# Area and first-moment rules for mass-spectrometric product pulses

## Statement

A chamber of volume $V$ is pumped at constant volume flow $S$. From time $t=0$ a surface releases $N$ product molecules in total, at a rate $\rho(t)$ of any shape with a finite mean release time

$$t_r=\frac1N\int_0^\infty t\,\rho(t)\,dt .$$

Let $p(t)$ be the partial pressure of the product. Its integral and its pressure-weighted mean time are

$$I=\int_0^\infty p\,dt=\frac{N k_BT}{S},\qquad t_p=\frac{\int_0^\infty t\,p\,dt}{\int_0^\infty p\,dt}=t_r+\frac VS .$$

The area counts molecules and is blind to when they were released. The mean time registers the release history through $t_r$ alone and adds the delay $V/S$.

**Premises.**

- The gas is ideal, is stirred to uniform composition and has constant temperature $T$.
- The chamber holds no product before $t=0$.
- The walls neither consume the product nor hold it back.
- The spectrometer signal is background-corrected, calibrated to the partial pressure of the product and free of lag of its own.

## Proof

Let $n(t)$ be the number of product molecules in the gas, so that $p=nk_BT/V$. The pump removes the fraction $S/V$ of them per unit time. With $\tau=V/S$,

$$\frac{dn}{dt}=\rho(t)-\frac n\tau,\qquad n(t)=\int_0^t\rho(t')\,e^{-(t-t')/\tau}\,dt' .$$

All integrands are non-negative, so the order of integration may be exchanged. With the age $u=t-t'$ of a molecule since its release,

$$\int_0^\infty n\,dt=\int_0^\infty\rho(t')\,dt'\int_0^\infty e^{-u/\tau}du=N\tau ,$$

$$\int_0^\infty t\,n\,dt=\int_0^\infty\rho(t')\,dt'\int_0^\infty (t'+u)\,e^{-u/\tau}du=N\left(t_r\tau+\tau^2\right).$$

The first line times $k_BT/V$ is the area rule. The second line divided by the first is the rule for the mean time. ∎

## Question: how does the SiCl₂ pulse respond?

A chlorinated silicon wafer is exposed to ions from $t=0$ until its modified layer is used up. In the model the layer leaves as SiCl₂ alone. Each ion removes product in proportion to what remains, with a removal cross-section $\sigma$. At ion flux $J$ the release is therefore

$$\rho(t)=N\sigma J\,e^{-\sigma Jt},\qquad t_r=\frac1{\sigma J}.$$

The reference state is:

| Quantity | Value | Status |
|---|---|---|
| Gas temperature $T$ | 300 K | given |
| Chamber volume $V$ | 0.03 m³ | given |
| Pumping speed $S$ | 0.2 m³/s | given |
| Wafer diameter | 200 mm | given |
| Ion flux $J$ | 2 × 10¹⁵ cm⁻² s⁻¹ | given |
| Removable SiCl₂ per wafer area | 5 × 10¹⁴ cm⁻² | assumed |
| Removal cross-section $\sigma$ | 10⁻¹⁵ cm² | assumed |

One condition is changed at a time, and everything else keeps its reference value. What happens to the area $I$ and to the mean time $t_p$ when

1. the pumping speed is doubled,
2. the ion flux is doubled,
3. the chamber volume is enlarged by half,
4. the walls begin to consume SiCl₂ irreversibly,
5. the walls begin to hold SiCl₂ for a while and then return all of it?

Changes 4 and 5 each lift one part of the wall premise.

## Answer by reasoning

**1. Pumping speed doubled: smaller area, earlier mean.** Each molecule spends on average half as long in the gas, so it contributes half as much to the pressure integral. The area halves. The mean time does not halve, because the pump has no influence on the release. Only the delay $V/S$ halves, and $t_p$ falls by $V/(2S)$.

**2. Ion flux doubled: same area, earlier mean.** The layer contains the same number of removable molecules and is still used up. The area stays. The release takes half as long on average, so $t_p$ falls by $1/(2\sigma J)$. The pulse becomes higher, and a reader of peak heights would wrongly report more removed silicon.

**3. Volume enlarged by half: same area, later mean.** The same number of molecules gives a lower pressure in the larger volume, but they stay longer by the same factor. The two effects cancel in the area. The delay grows by half of its reference value.

**4. Irreversible wall loss: smaller area, earlier mean.** The wall acts as a second pump. Molecules that would have stayed long are the most likely to be lost, so the survivors in the gas are younger on average. Both the area and the delay shrink, by the same factor.

**5. Reversible hold-up: same area, later mean.** Every molecule finally leaves through the pump, and its total time in the gas is still $V/S$ on average. The area stays. The time spent on the wall pushes part of the signal to later times, so the mean rises.

## Answer by calculation

### Wall terms

Let irreversible loss be first order in $n$, and write its rate as $(S_w/V)\,n$. The balance keeps its form with $S$ replaced by $S+S_w$, so the proof above gives

$$I=\frac{Nk_BT}{S+S_w},\qquad t_p=t_r+\frac{V}{S+S_w}.$$

For reversible hold-up, let $k_a$ be the rate constant for capture by the wall and $k_d$ that for return. Take a molecule released at age $u=0$. Let $h(u)$ be its probability of being in the gas and $w(u)$ that of being on the wall:

$$h'=-\frac h\tau-k_ah+k_dw,\qquad w'=k_ah-k_dw,\qquad h(0)=1,\quad w(0)=0 .$$

The rate matrix has negative trace and the positive determinant $k_d/\tau$, so $h$ and $w$ decay exponentially at large $u$. Three integrations over all ages follow.

- The second equation gives $\int w\,du=K\int h\,du$ with $K=k_a/k_d$.
- The sum of both equations is $(h+w)'=-h/\tau$. Its integral gives $\int h\,du=\tau$.
- The same sum multiplied by $u$ and integrated by parts gives $\int u\,h\,du=\tau\int(h+w)\,du=\tau^2(1+K)$.

In the proof of the rules, $h(u)$ takes the place of $e^{-u/\tau}$. Therefore

$$I=\frac{Nk_BT}{S},\qquad t_p=t_r+\frac VS\,(1+K).$$

### Values

The wafer releases $N=$ 1.57 × 10¹⁷ molecules. The mean release time is 0.500 s and the delay is 0.150 s. For the wall changes the model takes an assumed loss $S_w=$ 0.05 m³/s in change 4 and an assumed ratio $K=$ 0.5 in change 5.

| State | $I$ / (Pa s) | $I$ relative to reference | $t_p$ / s | Shift of $t_p$ / s |
|---|---|---|---|---|
| Reference | 0.00325 | 1 | 0.650 | 0 |
| 1. $S$ doubled | 0.00163 | 0.500 | 0.575 | −0.0750 |
| 2. $J$ doubled | 0.00325 | 1 | 0.400 | −0.250 |
| 3. $V$ enlarged by half | 0.00325 | 1 | 0.725 | 0.0750 |
| 4. Wall loss | 0.00260 | 0.800 | 0.620 | −0.0300 |
| 5. Wall hold-up | 0.00325 | 1 | 0.725 | 0.0750 |

The signs agree with the reasoning in all five cases. The sizes are results of the model with its assumed parameters.

### Peak height

For the exponential release with $\sigma J\neq S/V$, the balance gives

$$n(t)=\frac{N\sigma J}{S/V-\sigma J}\left(e^{-\sigma Jt}-e^{-St/V}\right).$$

At the maximum $dn/dt=0$, and with $q=\sigma JV/S$ the peak pressure is

$$p_{\max}=\frac{Nk_BT}{V}\,q^{1/(1-q)} .$$

Its logarithm changes with $q$ as

$$\frac{d}{dq}\,\frac{\ln q}{1-q}=\frac{1/q-1+\ln q}{(1-q)^2}>0 ,$$

because $\ln q>1-1/q$ for $q\neq1$. At fixed $N$, $T$, $V$ and $S$ the peak therefore rises with the ion flux.

In change 2 the peak grows from 0.00388 Pa to 0.00605 Pa, a factor of 1.56, although the number of molecules is the same. In change 1 the peak falls to 0.599 of its reference value, while the area falls to one half.

The pulse at doubled ion flux rises above the reference pulse and later drops below it, which leaves the area unchanged, whereas the pulse at doubled pumping speed stays below the reference throughout. The curves show $p(t)$ for the exponential release, with $V=$ 0.03 m³, $T=$ 300 K, $\sigma$ and $N$ held at their reference values.

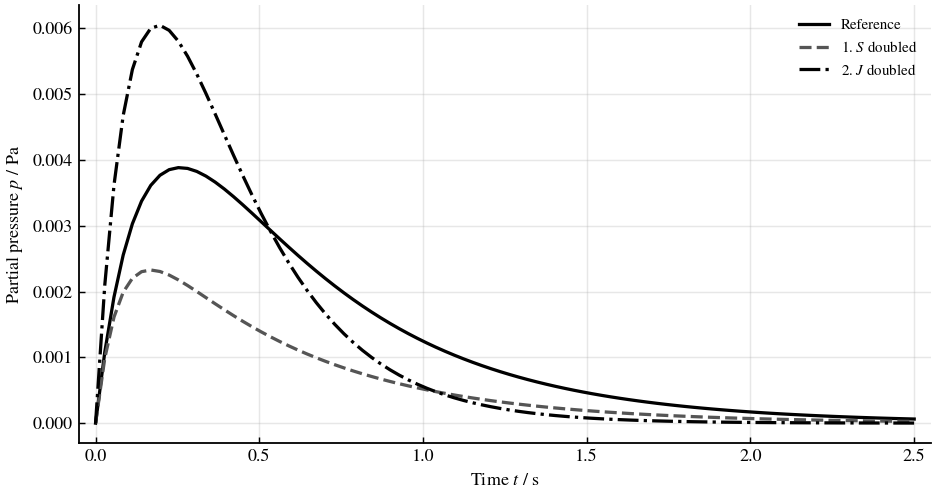

## What the two readings can separate

**Loss and pumping.** $S$ and $S_w$ enter $I$ and $t_p$ only as a sum. A wall loss $S_w$ and an increase of the pumping speed by the same amount give the same pair of readings. If the loss in change 4 is overlooked and the count is taken as $SI/(k_BT)$, the result is 1.26 × 10¹⁷ molecules, which is the fraction $S/(S+S_w)=$ 0.800 of the true number.

**A count that survives the loss.** Dividing the area by the delay removes $S+S_w$:

$$N=\frac{V}{k_BT}\,\frac{I}{t_p-t_r}.$$

With $V$, $T$ and $t_r$ known, this returns the full number of released molecules in change 4. Under reversible hold-up the same expression returns $N/(1+K)$, so it requires that the walls return nothing.

**Volume and hold-up.** Changes 3 and 5 agree in both readings, because the volume factor $3/2$ equals $1+K$ for the assumed $K$. An unchanged area with a later mean therefore does not tell a larger volume from a wall that holds the product, nor either of them from a slower release.